# Exponential collapse of the singlet-triplet gap in an elliptical Wigner molecule

## Statement

Two equal charges of effective mass $m$ sit in a planar harmonic dot with angular frequencies $\omega_y>\omega_x$. Their separation is taken as frozen at $r_0$, so the remaining relative motion is a rotation of the pair. Define

$$
\Delta=\sqrt{\omega_y^2-\omega_x^2},\qquad S=\frac{m r_0^2\Delta}{\hbar}.
$$

For $S\gg1$ the gap $J=E_T-E_S$ between the lowest triplet and the lowest singlet is

$$
J=4\hbar\Delta\sqrt{\frac{2S}{\pi}}\;e^{-S}\left[1-\frac{7}{8S}+O(S^{-2})\right].
$$

The exponent is $-m r_0^2\sqrt{\omega_y^2-\omega_x^2}/\hbar$. The factor in front of the exponential depends on $r_0$ and $\Delta$ as well.

If $r_0$ is the equilibrium separation on the long axis of the dot, for repulsion $C/r$, then

$$
r_0^3=\frac{2C}{m\omega_x^2},\qquad 
S=\frac{\Delta}{\omega_x}\,(2R_W)^{2/3},\qquad 
R_W=\frac{C}{\ell\,\hbar\omega_x},\qquad 
\ell=\sqrt{\frac{\hbar}{m\omega_x}} .
$$

## Premises and conventions

1. Each particle has one orbital band with an isotropic in-plane mass $m$ and a two-valued spin label. There is no valley label or other internal label. For holes, energy is counted positive into the valence band, so $m>0$, and the two-valued label is the pseudospin of the band-edge doublet.
2. The Hamiltonian does not act on the spin label, and the magnetic field is zero.
3. The repulsion is $C/r$ with $C=e^2/(4\pi\varepsilon_0\varepsilon_r)$.
4. The ellipticity is weak: $b=\Delta^2/\omega_x^2$ is small.
5. The pair is rigid: the separation is frozen at $r_0$, and the radial state is the same for singlet and triplet.

The angle $\varphi$ is measured from the $x$ axis, which is the soft, long axis of the dot.

## Proof

### Step 1. Separation of the centre of mass

Let $\mathbf R=(\mathbf r_1+\mathbf r_2)/2$ and $\mathbf r=\mathbf r_1-\mathbf r_2$. For each Cartesian component,

$$
\tfrac12 m\omega^2(x_1^2+x_2^2)=m\omega^2X^2+\tfrac14 m\omega^2x^2 ,
$$

and the kinetic energy splits in the same way into parts with masses $2m$ and $\mu=m/2$. The Hamiltonian is therefore a sum of a centre-of-mass part and a relative part,

$$
H_{\rm rel}=-\frac{\hbar^2}{2\mu}\nabla^2+\frac{\mu}{2}\left(\omega_x^2x^2+\omega_y^2y^2\right)+\frac{C}{r}.
$$

Exchange of the particles leaves $\mathbf R$ unchanged. The centre of mass is thus in its ground state in both the lowest singlet and the lowest triplet, and its energy cancels from $J$.

### Step 2. The separation and the ring potential

In polar coordinates the potential is

$$
V(r,\varphi)=\frac{\mu}{2}\left(\omega_x^2+\Delta^2\sin^2\varphi\right)r^2+\frac{C}{r}.
$$

At $\varphi=0$ the condition $\partial V/\partial r=0$ gives $\mu\omega_x^2r_0=C/r_0^2$, hence $r_0^3=2C/(m\omega_x^2)$. The second derivative there is $3\mu\omega_x^2>0$, so this is a minimum. Dividing by $\ell^3$ gives $(r_0/\ell)^3=2R_W$. Since $S=(\Delta/\omega_x)(r_0/\ell)^2$, the second form of $S$ in the statement follows.

At a general angle the minimum over $r$ lies at $r_0(1+b\sin^2\varphi)^{-1/3}$, which tends to $r_0$ as $b\to0$. The potential at this minimum is

$$
\tfrac32\mu\omega_x^2r_0^2\,(1+b\sin^2\varphi)^{1/3}
=\tfrac32\mu\omega_x^2r_0^2+\tfrac12\mu r_0^2\Delta^2\sin^2\varphi+O(b^2).
$$

To first order in $b$ this equals $V(r_0,\varphi)$, the potential of the rigid pair. With $r$ frozen, the moment of inertia is $I=\mu r_0^2=mr_0^2/2$. After removal of the constant and of the radial energy, the rotation obeys

$$
H_\varphi=-\frac{\hbar^2}{2I}\frac{d^2}{d\varphi^2}+\frac12I\Delta^2\sin^2\varphi .
$$

Set $\kappa=I\Delta/\hbar=S/2$. Then $H_\varphi=\dfrac{\hbar\Delta}{2\kappa}\,h_\kappa$, and the eigenvalue equation is

$$
h_\kappa u=-u''+\kappa^2\sin^2\varphi\;u=\lambda u .
$$

### Step 3. Spin fixes the boundary conditions

Exchange turns $\mathbf r$ into $-\mathbf r$, that is, $\varphi$ into $\varphi+\pi$. The total state is antisymmetric. The singlet spin state is odd, so its orbital part satisfies $u(\varphi+\pi)=u(\varphi)$. The triplet spin states are even, so $u(\varphi+\pi)=-u(\varphi)$.

The potential has minima at $\varphi=0$ and $\varphi=\pi$, two orientations that differ by an exchange of the particles. It is also even under $\varphi\to-\varphi$, so the states can be chosen even or odd about $\varphi=0$.

- The ground state on the ring is nondegenerate and has no node. It is therefore unchanged by both symmetries. It is the lowest singlet $u_+$, with $u_+'(0)=u_+'(\pi/2)=0$.
- Near a minimum, $h_\kappa$ is approximately $-d^2/d\varphi^2+\kappa^2\varphi^2$. Its lowest even level is $\kappa$ and its lowest odd level is $3\kappa$. For large $\kappa$ the lowest triplet $u_-$ is thus even about $\varphi=0$. Combined with its sign change under $\varphi\to\varphi+\pi$, this gives $u_-'(0)=0$ and $u_-(\pi/2)=0$.

### Step 4. An identity for the gap

Multiply the equation of $u_-$ by $u_+$ and that of $u_+$ by $u_-$, subtract, and integrate from $0$ to $\pi/2$. The potential cancels, and

$$
(\lambda_--\lambda_+)\int_0^{\pi/2}u_+u_-\,d\varphi
=\Big[u_-u_+'-u_+u_-'\Big]_0^{\pi/2}
=-u_+\!\left(\tfrac{\pi}{2}\right)u_-'\!\left(\tfrac{\pi}{2}\right).
$$

The gap is now expressed through the two functions at the top of the barrier and their overlap in the well.

### Step 5. The wave function from the well to the barrier

For large $\kappa$, write the function localised at $\varphi=0$ as

$$
f(\varphi)=e^{-\kappa(1-\cos\varphi)}A(\varphi)\left[1+\frac{g(\varphi)}{\kappa}+O(\kappa^{-2})\right],\qquad
\lambda=\kappa+\lambda_1+O(\kappa^{-1}).
$$

Insert this into the eigenvalue equation. The terms of order $\kappa^2$ cancel. The terms of order $\kappa$ give

$$
2\sin\varphi\,A'=(1-\cos\varphi)A
\quad\Longrightarrow\quad
\frac{A'}{A}=\frac12\tan\frac{\varphi}{2}
\quad\Longrightarrow\quad
A=\frac{1}{\cos(\varphi/2)},
$$

with the normalisation $A(0)=1$. The terms of order one give

$$
2\sin\varphi\;g'=\frac{A''}{A}+\lambda_1=\frac14+\frac12\tan^2\frac{\varphi}{2}+\lambda_1 .
$$

The left side vanishes at $\varphi=0$ for regular $g$, so $\lambda_1=-\tfrac14$. Integration with $g(0)=0$ then yields

$$
g(\varphi)=\frac18\tan^2\frac{\varphi}{2}.
$$

The expansion is regular and even at $\varphi=0$ and holds up to and through the barrier top at $\pi/2$. One expression thus covers the well and the barrier, and no matching between them is needed.

### Step 6. Adding the reflected solution

The potential is symmetric about $\pi/2$, so $f(\pi-\varphi)$ solves the same equation inside the barrier. The conditions at $\pi/2$ select

$$
u_\pm(\varphi)=f(\varphi)\pm f(\pi-\varphi).
$$

Inside the barrier the ratio of the second term to the first is $e^{-2\kappa\cos\varphi}\cot(\varphi/2)$ at leading order. Towards the well it becomes exponentially small in $\kappa$. The two energies therefore differ by an exponentially small amount, the same $f$ serves for both states to every power of $1/\kappa$, and the overlap integral can be computed from $f^2$.

At the barrier top $A=\sqrt2$, $A'/A=\tfrac12$ and $g=\tfrac18$, so

$$
f\!\left(\tfrac{\pi}{2}\right)=\sqrt2\,e^{-\kappa}\left[1+\frac{1}{8\kappa}+\dots\right],\qquad
f'\!\left(\tfrac{\pi}{2}\right)=-\kappa f\!\left(\tfrac{\pi}{2}\right)\left[1-\frac{1}{2\kappa}+\dots\right].
$$

Since $u_+(\pi/2)=2f(\pi/2)$ and $u_-'(\pi/2)=2f'(\pi/2)$,

$$
-u_+\!\left(\tfrac{\pi}{2}\right)u_-'\!\left(\tfrac{\pi}{2}\right)
=8\kappa e^{-2\kappa}\left[1-\frac{1}{4\kappa}+O(\kappa^{-2})\right].
$$

### Step 7. The overlap integral

Put $\varphi=t/\sqrt\kappa$. Then $-2\kappa(1-\cos\varphi)=-t^2+t^4/(12\kappa)+\dots$ and $A^2=1+t^2/(4\kappa)+\dots$, while $g/\kappa$ contributes at order $\kappa^{-2}$. Hence

$$
\int_0^{\pi/2}u_+u_-\,d\varphi
=\frac{1}{\sqrt\kappa}\int_0^\infty e^{-t^2}\left[1+\frac{1}{\kappa}\left(\frac{t^4}{12}+\frac{t^2}{4}\right)+\dots\right]dt
=\frac12\sqrt{\frac{\pi}{\kappa}}\left[1+\frac{3}{16\kappa}+O(\kappa^{-2})\right].
$$

### Step 8. The gap

Dividing the result of Step 6 by that of Step 7 gives

$$
\lambda_--\lambda_+=\frac{16\,\kappa^{3/2}}{\sqrt\pi}\,e^{-2\kappa}\left[1-\frac{7}{16\kappa}+O(\kappa^{-2})\right].
$$

Multiplication by $\hbar\Delta/(2\kappa)$ gives

$$
J=8\hbar\Delta\sqrt{\frac{\kappa}{\pi}}\,e^{-2\kappa}\left[1-\frac{7}{16\kappa}+O(\kappa^{-2})\right],
$$

and $\kappa=S/2$ turns this into the stated result. $\blacksquare$

The exponent equals the tunnelling action for a half turn, which exchanges the particles:

$$
\frac1\hbar\int_0^\pi\sqrt{2I\cdot\tfrac12I\Delta^2\sin^2\varphi}\;d\varphi=\frac{2I\Delta}{\hbar}=S .
$$

## Consequences

**Circular limit of the ring.** For $\Delta=0$ and fixed $r_0$ the states are $e^{in\varphi}$ with energies $\hbar^2n^2/(2I)$. Even $n$ belongs to singlets and odd $n$ to triplets, so the gap is $J_{\rm circ}=\hbar^2/(mr_0^2)$. It falls as a power of $r_0$, in contrast to the exponential fall of the elliptical dot.

**Sensitivity.** Let $J_0=4\hbar\Delta\sqrt{2S/\pi}\,e^{-S}$ be the leading term. Since $S\propto r_0^2\Delta$,

$$
\left.\frac{\partial\ln J_0}{\partial\ln r_0}\right|_{\Delta}=1-2S,\qquad
\left.\frac{\partial\ln J_0}{\partial\ln\Delta}\right|_{r_0}=\frac32-S .
$$

For $S>3/2$ both a larger separation and a stronger ellipticity reduce $J_0$.

**Gap at finite $S$.** In the basis $e^{in\varphi}$ the operator $h_\kappa$ has diagonal elements $n^2+\kappa^2/2$ and elements $-\kappa^2/4$ between $n$ and $n\pm2$. Even and odd $n$ decouple. The difference of the lowest eigenvalues of the odd and even blocks, times $\hbar^2/(2I)$, is the gap of the rigid pair without the large-$S$ expansion. At $\kappa=10$ the ratio of this numerical gap to the leading term is 0.9550, and the bracket $1-7/(16\kappa)$ gives 0.9563.

## Numerical illustration: a germanium hole dot

The dot has $\hbar\omega_x=$ 0.10 meV and $\hbar\omega_y=$ 0.12 meV. The static dielectric constant of Ge is $\varepsilon_r=$ 16.2 (compiled value at 300 K, Ioffe Institute), used here for the model dot. The in-plane hole mass is an assumed parameter, $m=$ 0.06 $m_e$. The energies below are results of this rigid-pair model.

| Quantity | Value |
|---|---|
| $\hbar\Delta$ | 0.0663 meV |
| Separation $r_0$ | 283 nm |
| Interaction parameter $R_W$ | 7.89 |
| Exponent $S$ | 4.17 |
| $J_0$, leading term | 0.00667 meV |
| $J_0\,[1-7/(8S)]$ | 0.00527 meV |
| $J$ from diagonalisation on the ring | 0.00499 meV |
| $J_{\rm circ}$ at the same $r_0$ | 0.0159 meV |

At this $S$ the leading term exceeds the diagonalised gap by 34 percent, and the corrected formula exceeds it by 5.6 percent. The ellipticity reduces the gap of the rigid pair to 0.31 of its circular value.

The exponent $S$ is varied through $\Delta$ at fixed $r_0$, and the gap of the rigid pair is plotted in units of $J_{\rm circ}$, with the dot of the table marked at $S=$ 4.17. The leading term stays above the diagonalised gap and approaches it slowly as $S$ grows. The corrected formula is much closer at large $S$ but drops well below the diagonalised gap at the small-$S$ end.

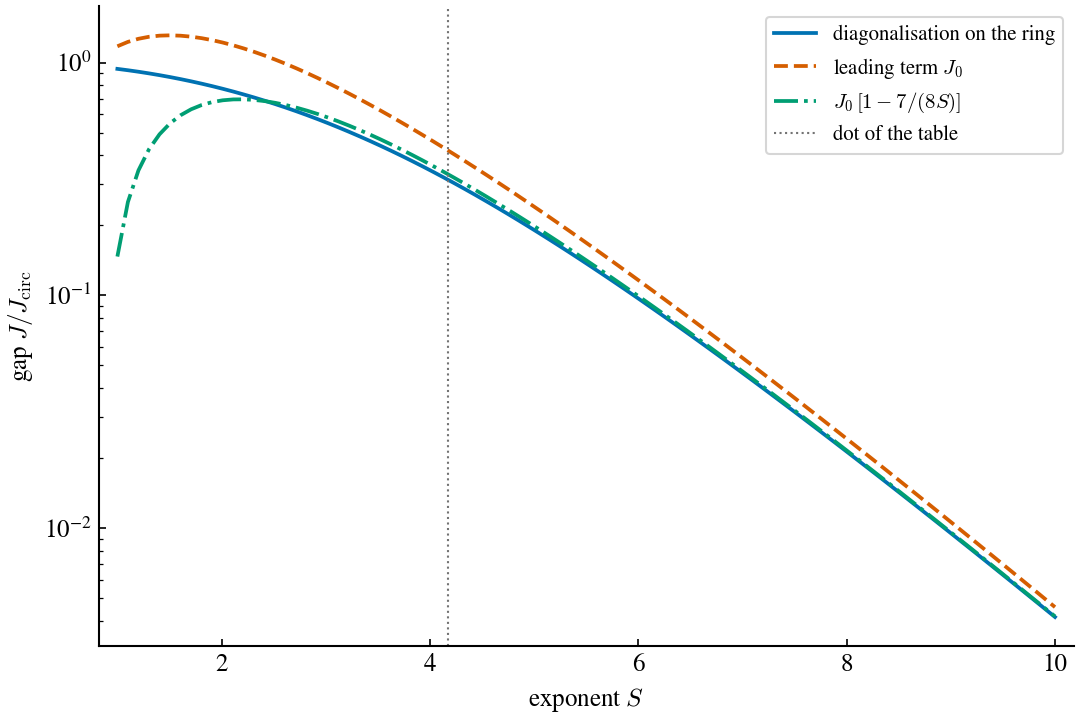

Two further numbers describe the premises. The ellipticity parameter is $b=$ 0.44. The radial curvature $3\mu\omega_x^2$ of Step 2 gives the radial frequency $\sqrt3\,\omega_x$ and, in the harmonic approximation, a root-mean-square radial spread

$$
\frac{\delta r}{r_0}=\frac{1}{r_0}\sqrt{\frac{\hbar}{2\mu\sqrt3\,\omega_x}},
$$

which equals 0.30 here. The rigid-pair model sets this spread and the angular variation of the separation to zero.